SUM RULE FOR RATE-CONSTANT SENSITIVITIES

1. STATEMENT

Closed isothermal cell of constant volume, fixed initial state:

Σⱼ ∂ln cᵢ/∂ln kⱼ = ∂ln cᵢ/∂ln t   (1)

Steady stirred reactor, fixed feed concentrations, residence time τ:

Σⱼ ∂ln cᵢ/∂ln kⱼ = ∂ln cᵢ/∂ln τ   (2)

cᵢ is the concentration of species i. The sum runs over all rate constants of the mechanism. A derivative in kⱼ holds the other rate constants and the time (t or τ) fixed. A derivative in t or τ holds all rate constants fixed.

Notation: Sᵢⱼ = ∂ln cᵢ/∂ln kⱼ = (kⱼ/cᵢ) ∂cᵢ/∂kⱼ. This is the relative change of cᵢ per relative change of kⱼ, to first order.

2. PREMISES

P1. Temperature and volume are constant.

P2. Reaction j has the rate kⱼ gⱼ(c), with kⱼ > 0. The factor gⱼ is a product of whole-number powers of concentrations. It may contain fixed densities, such as that of a third body M. It contains no rate constant and no explicit time.

P3. Each chemical source or loss is one of these reactions. Wall loss, photolysis under constant light and constant production each enter with their own kⱼ.

P4. Closed cell: the initial concentrations c(0) = c⁰ do not depend on the kⱼ. The solution exists up to the time t considered.

P5. Stirred reactor: the contents are uniform, the volume flows in and out are equal, and the feed concentrations cᶠ do not depend on the kⱼ or on τ.

P6. The concentration cᵢ whose logarithm is taken is positive.

With νᵢⱼ the net number of molecules of i made by one event of reaction j, the chemical production rate is

fᵢ(c,k) = Σⱼ νᵢⱼ kⱼ gⱼ(c).   (3)

3. CLOSED CELL: SCALING PROOF

The balance is

dcᵢ/dt = fᵢ(c,k),  c(0) = c⁰.   (4)

Write its solution as c(t;k).

Step 1. Multiply every rate constant by the same number λ > 0. Each term of (3) is proportional to one rate constant, so

f(c,λk) = λ f(c,k).   (5)

Step 2. Define u(t) = c(λt;k), the original solution run λ times faster. The chain rule and (5) give

du/dt = λ f(u,k) = f(u,λk).

At t = 0, u = c⁰.

Step 3. The function c(t;λk) obeys the same differential equation with the same initial value. Since f is a polynomial in c, the initial-value problem has a unique solution. Hence

c(t;λk) = c(λt;k).   (6)

Multiplying all rate constants by λ has the same effect as multiplying the time by λ.

Step 4. Since f is smooth in c and k, the solution is differentiable in t and k. Differentiate (6) with respect to λ and set λ = 1. On the left, each argument λkⱼ contributes kⱼ ∂cᵢ/∂kⱼ. On the right, the argument λt contributes t ∂cᵢ/∂t:

Σⱼ kⱼ ∂cᵢ/∂kⱼ = t ∂cᵢ/∂t.   (7)

Step 5. Divide by cᵢ > 0. The result is (1).

4. CLOSED CELL: PROOF FROM THE SENSITIVITY EQUATIONS

Let Jᵢₗ = ∂fᵢ/∂cₗ and define the vector

Z = Σⱼ kⱼ ∂c/∂kⱼ.

Step 1. Differentiate (4) with respect to kⱼ, multiply by kⱼ and sum over j. The dependence of f on c gives JZ. The direct dependence on the rate constants gives Σⱼ kⱼ ∂f/∂kⱼ = f, because f is linear in the kⱼ. Therefore

dZ/dt = JZ + f,  Z(0) = 0.   (8)

The initial value is zero because c⁰ does not depend on k.

Step 2. Try W = t f(c(t),k). Along the solution, df/dt = J dc/dt = Jf. Thus

dW/dt = f + tJf = JW + f,  W(0) = 0.

Step 3. Z and W solve the same linear initial-value problem, so Z = W. This is (7) again.

5. STIRRED REACTOR

Let V be the reactor volume, Q the volume flow and τ = V/Q. The species balance is

V dcᵢ/dt = Q(cᵢᶠ − cᵢ) + V fᵢ.

Step 1. In the steady state the left side vanishes. Division by Q gives

cᵢᶠ − cᵢ + Σⱼ νᵢⱼ κⱼ gⱼ(c) = 0,  κⱼ = kⱼτ.   (9)

Rate constants and residence time enter through the products κⱼ.

Step 2. Take a steady state at which the matrix 1 − τJ is invertible. The derivative of the left side of (9) with respect to c is −(1 − τJ). The implicit function theorem then gives a differentiable local branch c(κ₁, κ₂, …). The derivatives below follow this branch.

Step 3. At fixed τ, a relative change of kⱼ is the same relative change of κⱼ:

kⱼ ∂cᵢ/∂kⱼ = κⱼ ∂cᵢ/∂κⱼ.

At fixed rate constants, a relative change of τ changes every κⱼ by the same relative amount:

τ ∂cᵢ/∂τ = Σⱼ κⱼ ∂cᵢ/∂κⱼ.

Step 4. Sum the first relation over j and compare it with the second:

Σⱼ kⱼ ∂cᵢ/∂kⱼ = τ ∂cᵢ/∂τ.   (10)

Division by cᵢ gives (2).

The common value follows by differentiating c = cᶠ + τf with respect to ln τ:

τ ∂c/∂τ = τf + τJ(τ ∂c/∂τ).

Since τf = c − cᶠ,

τ ∂c/∂τ = (1 − τJ)⁻¹(c − cᶠ).   (11)

6. A NONLINEAR CHECK

Let F atoms be lost at a wall with constant k, and by 2F + M → F₂ + M with constant g, where g includes the fixed density of M. With c = [F],

dc/dt = −kc − 2gc².

Closed cell. The substitution v = 1/c gives dv/dt = kv + 2g. Solving this linear equation and inverting gives

c = k c⁰E/B,  E = exp(−kt),  B = k + 2gc⁰(1 − E).

The logarithmic derivatives are

Sₖ = 1 − kt − (k + 2gc⁰ktE)/B,
S_g = −2gc⁰(1 − E)/B.

In the sum, k + 2gc⁰(1 − E) = B cancels the leading 1. What remains is

Sₖ + S_g = −kt − 2gc⁰ktE/B = −kt − 2gtc.

The rate equation gives the same value for (t/c) dc/dt.

Stirred reactor. The steady balance is

cᶠ − c − kτc − 2gτc² = 0.

Implicit differentiation gives

k ∂c/∂k = −kτc/(1 + kτ + 4gτc),
g ∂c/∂g = −2gτc²/(1 + kτ + 4gτc).

By the balance, the numerators add to c − cᶠ. The sum is (c − cᶠ)/(1 + kτ + 4gτc), in agreement with (11).

7. CONSEQUENCES FOR THE COUNT OF CONSTANTS

Reversible reactions. If forward and reverse constants are varied independently, both belong in the sum. If the reverse constant is tied to the forward one by kᵣ = k_f/K with K fixed, a relative change of k_f changes both equally. The tied sensitivity is S_f + Sᵣ. The sum over forward constants with K fixed therefore has the same total.

Falloff. Let an effective constant be

k_eff = k₀[M]k∞/(k₀[M] + k∞),

with [M] fixed. Then

∂ln k_eff/∂ln k₀ = k∞/(k₀[M] + k∞),
∂ln k_eff/∂ln k∞ = k₀[M]/(k₀[M] + k∞).

These add to 1. The sensitivities to k₀ and k∞ together replace the one to k_eff, and the total is unchanged.

Omitted constant. If reaction m is left out of the sum but kept in the mechanism, the remaining sum differs from the right side of (1) or (2) by −Sᵢₘ.

Maximum of an intermediate. At an interior maximum in a closed cell, ∂cᵢ/∂t = 0. The sensitivities of that species then add to zero.

Common factor. If every rate constant is multiplied by 1 + ε, the first-order relative change of cᵢ is ε times the logarithmic time slope.

8. NUMERICAL ILLUSTRATION: H₂/F₂/O₂ TRACE MECHANISM

Model. A dilute cell is held at 300 K and 100 torr. The mechanism consists of four steps:

R1: F + H₂ → HF + H,  constant k₁
R2: H + F₂ → HF + F,  constant k₂
R3: H + O₂ + M → HO₂ + M,  constant k₃
Rw: F → loss at the wall,  constant k_w

HO₂ is an inert product in this model. The densities of H₂, F₂, O₂ and M are held fixed.

Given densities:
[H₂] = 10¹⁴ cm⁻³
[F₂] = 5 × 10¹⁴ cm⁻³
[O₂] = 10¹⁶ cm⁻³
[F]₀ = 10¹¹ cm⁻³

Initially there is no H and no HF. The ideal-gas law gives [M] = p/(k_B T) = 3.22 × 10¹⁸ cm⁻³.

Assumed rate constants:
k₁ = 2 × 10⁻¹¹ cm³ s⁻¹
k₂ = 2 × 10⁻¹² cm³ s⁻¹
k₃ = 5 × 10⁻³² cm⁶ s⁻¹
k_w = 200 s⁻¹

All results below belong to this model. The first-order coefficients are

a = k₁[H₂] = 2000 s⁻¹
b = k₂[F₂] = 1000 s⁻¹
d = k₃[O₂][M] = 1610 s⁻¹
w = k_w = 200 s⁻¹

Since the densities are fixed, ∂/∂ln k₁ = ∂/∂ln a, and likewise for the others.

Closed cell. Let x, y and z be [F], [H] and [HF], each divided by [F]₀. Then

dx/dt = −(a + w)x + by
dy/dt = ax − (b + d)y
dz/dt = ax + by

with x = 1 and y = z = 0 at t = 0.

Define s = a + b + d + w, D = ad + w(b + d) and q = √(s² − 4D). The matrix of the first two equations has trace −s and determinant D, so x and y each obey

Y″ + sY′ + DY = 0.

Here s² − 4D = (a + w − b − d)² + 4ab > 0, so q is real. The initial slopes are x′ = −(a + w) and y′ = a. They fix

x = exp(−st/2) [cosh(qt/2) + ((b + d − a − w)/q) sinh(qt/2)]
y = (2a/q) exp(−st/2) sinh(qt/2).

For z, let X and Y₁ be the time integrals of x and y from 0 to t. Integrating the first two balances gives

1 − x = (a + w)X − bY₁
y = aX − (b + d)Y₁.

Solving this pair gives

X = [(b + d)(1 − x) − by]/D
Y₁ = [a(1 − x) − (a + w)y]/D.

Hence z = aX + bY₁ becomes

z = [a(2b + d)(1 − x) − b(2a + w)y]/D.

At t = 1 ms, [HF] = 1.22 × 10¹¹ cm⁻³. Each H₂ consumed makes at least one HF, so the H₂ consumption implied by the model is at most 0.12 % of [H₂].

Stirred cell. Use the same fixed densities and τ = 1 ms. The feed carries F atoms at the density [F]₀ and no H or HF. With x, y and z now the steady values,

1 − x + τ[−(a + w)x + by] = 0
−y + τ[ax − (b + d)y] = 0
−z + τ(ax + by) = 0.

The second line gives y = aτx/[1 + (b + d)τ]. Insertion into the first gives

x = [1 + (b + d)τ]/N,  y = aτ/N,  N = 1 + sτ + Dτ².

The third line then gives

z = aτ[1 + (2b + d)τ]/N.

Its logarithmic slope is

∂ln z/∂ln τ = 1 + (2b + d)τ/[1 + (2b + d)τ] − (sτ + 2Dτ²)/N.

Sensitivities. Differentiate the closed forms with respect to each coefficient separately, and then with respect to time. The time slopes in the closed cell are t(ax + by)/z for HF and t[ax − (b + d)y]/y for H.

Constant | HF, closed | H, closed | HF, stirred
k₁ | 0.4838 | 0.2348 | 0.4535
k₂ | 0.2876 | -0.1745 | 0.3082
k₃ | -0.1313 | -0.7561 | -0.1901
k_w | -0.0665 | -0.1060 | -0.0756
Sum | 0.5736 | -0.8018 | 0.4961
Time slope | 0.5736 | -0.8018 | 0.4961

The last two rows agree in each column, as (1) and (2) require.

The sum for H is negative because H has passed its maximum. Setting dy/dt = 0 gives tanh(qt/2) = q/s, hence

t_max = (2/q) artanh(q/s) = 0.479 ms.

At t_max the four H sensitivities add to zero.

How do the four H sensitivities come to cancel at the maximum? The plot shows them and their sum against time in the closed cell, with the temperature, densities and rate constants held at the values above. The sum falls through zero at t_max = 0.479 ms, where the positive sensitivity to k₁ balances the three negative ones.

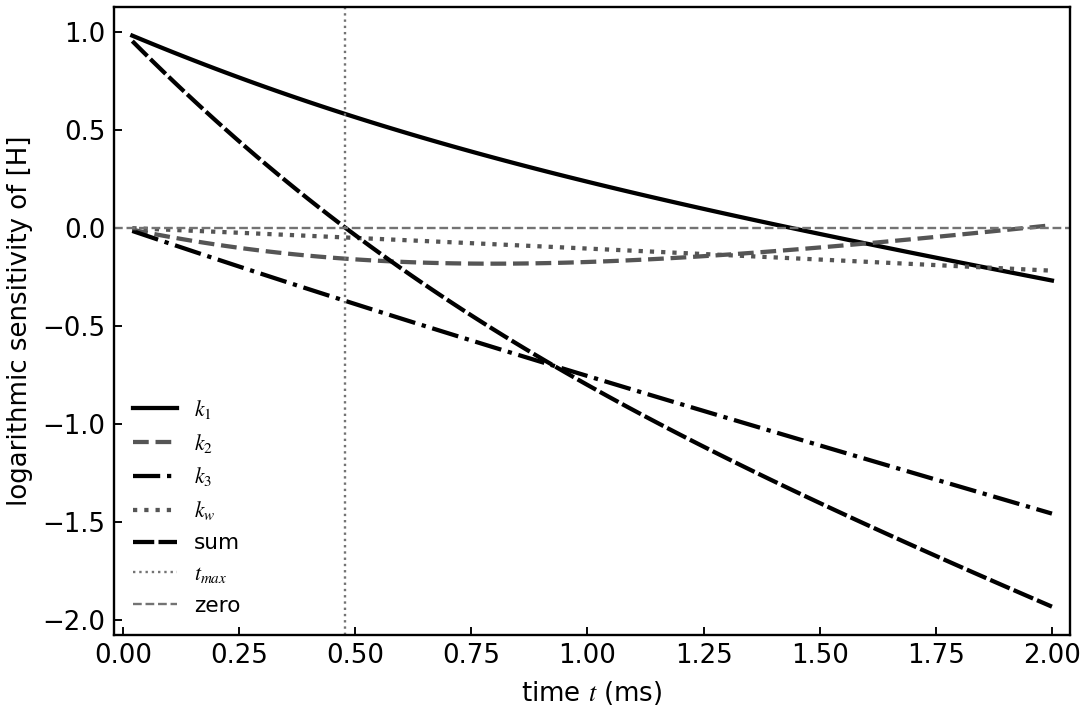

Common change. Raise all four rate constants by 10 %. The sum rule predicts a first-order rise of [HF] in the closed cell by 5.74 %. The closed form evaluated with the raised constants gives 5.46 %. By (6), this second value is also the rise obtained by keeping the constants and extending t by 10 %.